Reading enthalpy and entropy from chloride pressures over ZrO₂

When chlorine attacks an oxide in a closed gas stream, the oxygen released by the reaction holds back further attack. This tutorial derives the resulting chloride pressure, then uses it in reverse: from a set of pressures over ZrO₂ it finds the reaction enthalpy and entropy, together with their errors.

1. The model

Let a metal M have valence z in both its oxide and its chloride. The reaction is

MO(z/2)(s) + (z/2) Cl₂(g) = MClz(g) + (z/4) O₂(g).

The premises are:
• The gas is ideal and reaches equilibrium with the solid.
• The oxide is pure and has unit activity.
• Cl₂, MClz, O₂ and an inert carrier are the gas species considered.
• No oxygen is added, and chloride and oxygen leave in the same stream without loss.

Write pM for the chloride pressure, pCl for the chlorine pressure and pO for the oxygen pressure, each at equilibrium and in units of the standard pressure p0 = 1 bar. The law of mass action gives

K = pM · pO^(z/4) / pCl^(z/2).

Each mole of chloride comes with z/4 moles of oxygen, so pO = (z/4) pM. Insertion gives

pM^(1 + z/4) · (z/4)^(z/4) = K · pCl^(z/2),

and therefore

pM = [K · (4/z)^(z/4) · pCl^(z/2)]^(4/(4+z)).

The chlorine order, n = d ln pM / d ln pCl at fixed temperature, is

n = (z/2) · 4/(4+z) = 2z/(4+z).

If the oxygen pressure were held fixed instead, the law of mass action would give n = z/2.

For ZrO₂ and ZrCl₄, z = 4. The reaction is ZrO₂ + 2 Cl₂ = ZrCl₄ + O₂, and the result becomes

pM = √K · pCl, with n = 1.

Two moles of gas are consumed and two are formed, so p0 cancels from K. Pressures may then be entered in pascal.

2. The problem

The following values were made for this exercise and rounded as data are. They represent a chlorine stream in an inert carrier that has come to equilibrium with ZrO₂ powder in a furnace. Both pressures refer to the gas at equilibrium.

Series A, at a fixed temperature of 1250 K:
pCl = 5000 Pa: pM = 8.15 Pa
pCl = 10000 Pa: pM = 15.8 Pa
pCl = 20000 Pa: pM = 32.4 Pa
pCl = 40000 Pa: pM = 63.5 Pa

Series B, at a fixed chlorine pressure of 20000 Pa:
T = 1100 K: pM = 7.02 Pa
T = 1200 K: pM = 20.5 Pa
T = 1300 K: pM = 48.5 Pa
T = 1400 K: pM = 106 Pa

Each chloride pressure has an independent relative standard error s = 0.02, rounding included. The temperatures are taken as free of error.

Find:
(a) whether the chlorine order fits oxygen supplied by the oxide or a fixed oxygen pressure;
(b) the reaction enthalpy ΔH and entropy ΔS, taken as constant over the temperature range;
(c) how errors in the data carry through to both.

3. The chlorine order

Set v = ln pCl and r = ln pM for the four points of series A. With v̄ the mean of v, the least-squares slope is

n = Σ(vᵢ − v̄) rᵢ / Sv, where Sv = Σ(vᵢ − v̄)².

A relative error s in pM is, to first order, an absolute error s in r. The slope is a linear combination of the rᵢ with coefficients (vᵢ − v̄)/Sv. The squares of these coefficients add up to 1/Sv, so

σ(n) = s/√Sv.

The data give n = 0.992 ± 0.013. This agrees with n = 1 within one standard error. The value n = 2, which a fixed oxygen pressure would require, lies 78 standard errors away. The data thus agree with pO proportional to pM. With the model's premises of no added oxygen and no loss, pO = pM, and K may be calculated from

K = (pM/pCl)².

A common scale error in either pressure adds a constant to v or r and leaves n unchanged.

4. Enthalpy and entropy

For constant ΔH and ΔS,

ln K = ΔS/R − ΔH/(R T).

Set w = 1/T and k = ln K = 2 ln(pM/pCl) for each point of series B. The values of k, from the lowest temperature to the highest, are -15.909, -13.766, -12.044 and -10.480.

With means w̄ and k̄, and Sw = Σ(wᵢ − w̄)², the straight-line fit gives

ΔH = −R Σ(wᵢ − w̄) kᵢ / Sw,
ΔS = R k̄ + ΔH w̄.

The results are

ΔH = 230.9 kJ/mol,
ΔS = 77.7 J/(mol K).

These belong to the made-up data, and are not reference values for ZrO₂.

The factor 2 in k matters. From the general pressure formula, a plot of ln pM against 1/T at fixed pCl has the slope −4ΔH/((4+z)R). For z = 4 this is −ΔH/(2R). Reading the slope as −ΔH/R would give half the enthalpy, 115.5 kJ/mol.

5. Random errors

At fixed pCl, the mass-action expression contains pM to the power 1 + z/4. A relative error s in pM therefore becomes an error (1 + z/4)s in ln K. For z = 4 this is 2s = 0.040.

ΔH is a linear combination of the kᵢ with coefficients −R(wᵢ − w̄)/Sw. Adding independent errors in quadrature gives

σ(ΔH) = 2sR/√Sw = 2.3 kJ/mol.

The mean k̄ has variance (2s)²/4. Its covariance with the slope is proportional to Σ(wᵢ − w̄), which is zero. The two terms of ΔS therefore add in quadrature:

σ(ΔS) = 2sR √(1/4 + w̄²/Sw) = 1.9 J/(mol K).

The errors of ΔH and ΔS are linked, because ΔS contains ΔH w̄. Their covariance is w̄ σ(ΔH)², and their correlation coefficient is

ρ = w̄ σ(ΔH)/σ(ΔS) = 0.996.

A fit that overestimates ΔH thus tends to overestimate ΔS as well. In ln K the two errors largely cancel near the middle of the range. Writing the fitted line as k̄ plus the slope times (w − w̄) gives

σ(ln K) = 2s √(1/4 + (w − w̄)²/Sw).

At 1250 K this is 0.020. Combining σ(ΔH) and σ(ΔS) as if they were independent would give 0.31.

The scatter about the line provides a check on s. Four points less two fitted parameters leave two degrees of freedom. The root of the sum of squared residuals divided by two is 0.031, compared with the stated error of 0.040 in ln K.

6. A check between the two series

Series A was not used to find ΔH and ΔS, so it can test the value of ln K that they predict at 1250 K. With n = 1, the mean of 2 ln(pM/pCl) over its four points is

ln K = -12.870 ± 0.020.

The error follows from 2s/√4 = s. The line fitted to series B predicts -12.870 ± 0.020 at the same temperature. The difference is smaller than the combined standard error.

The points of series B lie close to a straight line that falls with increasing 1/T, and the mean of series A lies on the same line although it was not used in the fit. Plotted is ln K against inverse temperature, with series B taken at a fixed pCl of 20000 Pa and series A at a fixed temperature of 1250 K.

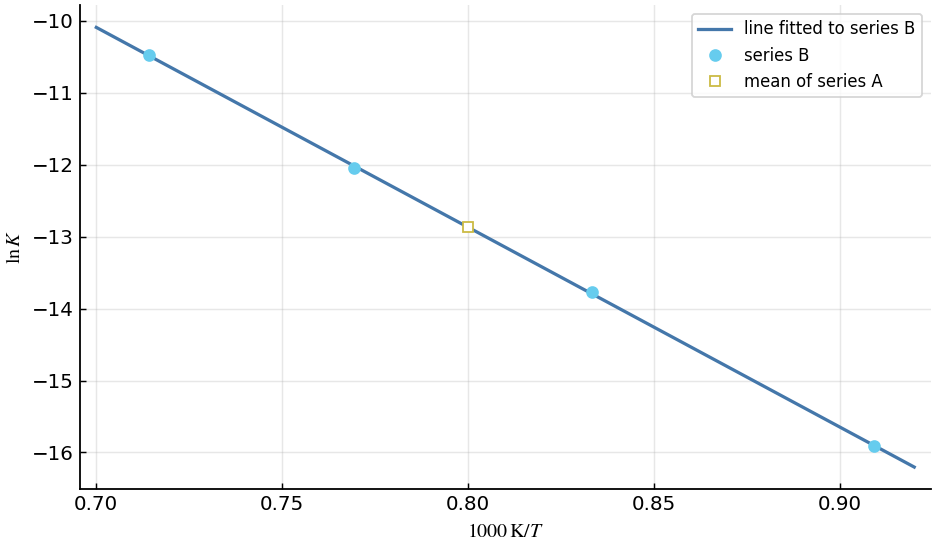

For a chlorine pressure of 20000 Pa at 1250 K, the fitted parameters predict a ZrCl₄ pressure of 32.1 Pa. Its relative standard error is half that of ln K, or 0.010. The oxygen pressure has the same value, since pO = pM.

7. Shared errors

Chlorine calibration. Suppose the true chlorine pressure is (1 + g) times each reading. Every value of ln K then changes by −2 ln(1 + g). The slope stays the same, so ΔH does not change, while ΔS changes by −2R ln(1 + g). For an assumed g = 0.03, the change is −0.49 J/(mol K).

Inlet pressure in place of equilibrium pressure. Since the reaction leaves the number of gas moles unchanged, the inlet chlorine pressure at the same total pressure is pCl + 2pM. The converted fraction is 2pM/(pCl + 2pM), which reaches 0.010 at 1400 K. Using the inlet pressure in the formula is the small-conversion approximation. It changes each ln K by −2 ln(1 + 2pM/pCl). Passing these changes through the same fit changes ΔH by −0.81 kJ/mol, which is less in magnitude than σ(ΔH).

Oxygen from a leak. Let the gas contain a background oxygen pressure b in addition to the oxygen from the oxide. Then pO = b + pM, and

K = pM (pM + b)/pCl².

An analysis that leaves out b underestimates ln K by ln(1 + b/pM). The error is largest at the lowest temperature of series B, where pM is smallest. It therefore makes the fitted line too steep and ΔH too large.

For an assumed b = 0.5 Pa, the corrections to the fitted parameters are

change in ΔH: −2.7 kJ/mol,
change in ΔS: −2.0 J/(mol K).

The correction to ΔH exceeds its random error.

Can the chlorine order reveal such a leak? Differentiating ln pM + ln(pM + b) = ln K + 2 ln pCl at fixed T and b gives

n = 2(pM + b)/(2pM + b).

The order rises from 1 for b = 0 towards 2 when b is much larger than pM. To apply this to series A, take √K from its mean and calculate the four chloride pressures with the assumed b. Their fitted order is 1.013. The measured order lies within two standard errors of this value. Series A therefore rules out a fixed oxygen pressure as the sole control, but does not rule out this smaller background at the two-standard-error level. 

8. Answer

(a) The chlorine order is 0.992 ± 0.013, in agreement with the value 1 for ZrO₂ that supplies its own oxygen.

(b) With no oxygen background, ΔH = 230.9 ± 2.3 kJ/mol and ΔS = 77.7 ± 1.9 J/(mol K). The stated errors are random standard errors.

(c) Random pressure errors enter ln K with the factor 2 and produce strongly correlated errors in ΔH and ΔS. A chlorine scale error shifts ΔS alone. An unrecorded oxygen background shifts both, and its effect on ΔH grows as the chloride pressures at the cold end fall towards b.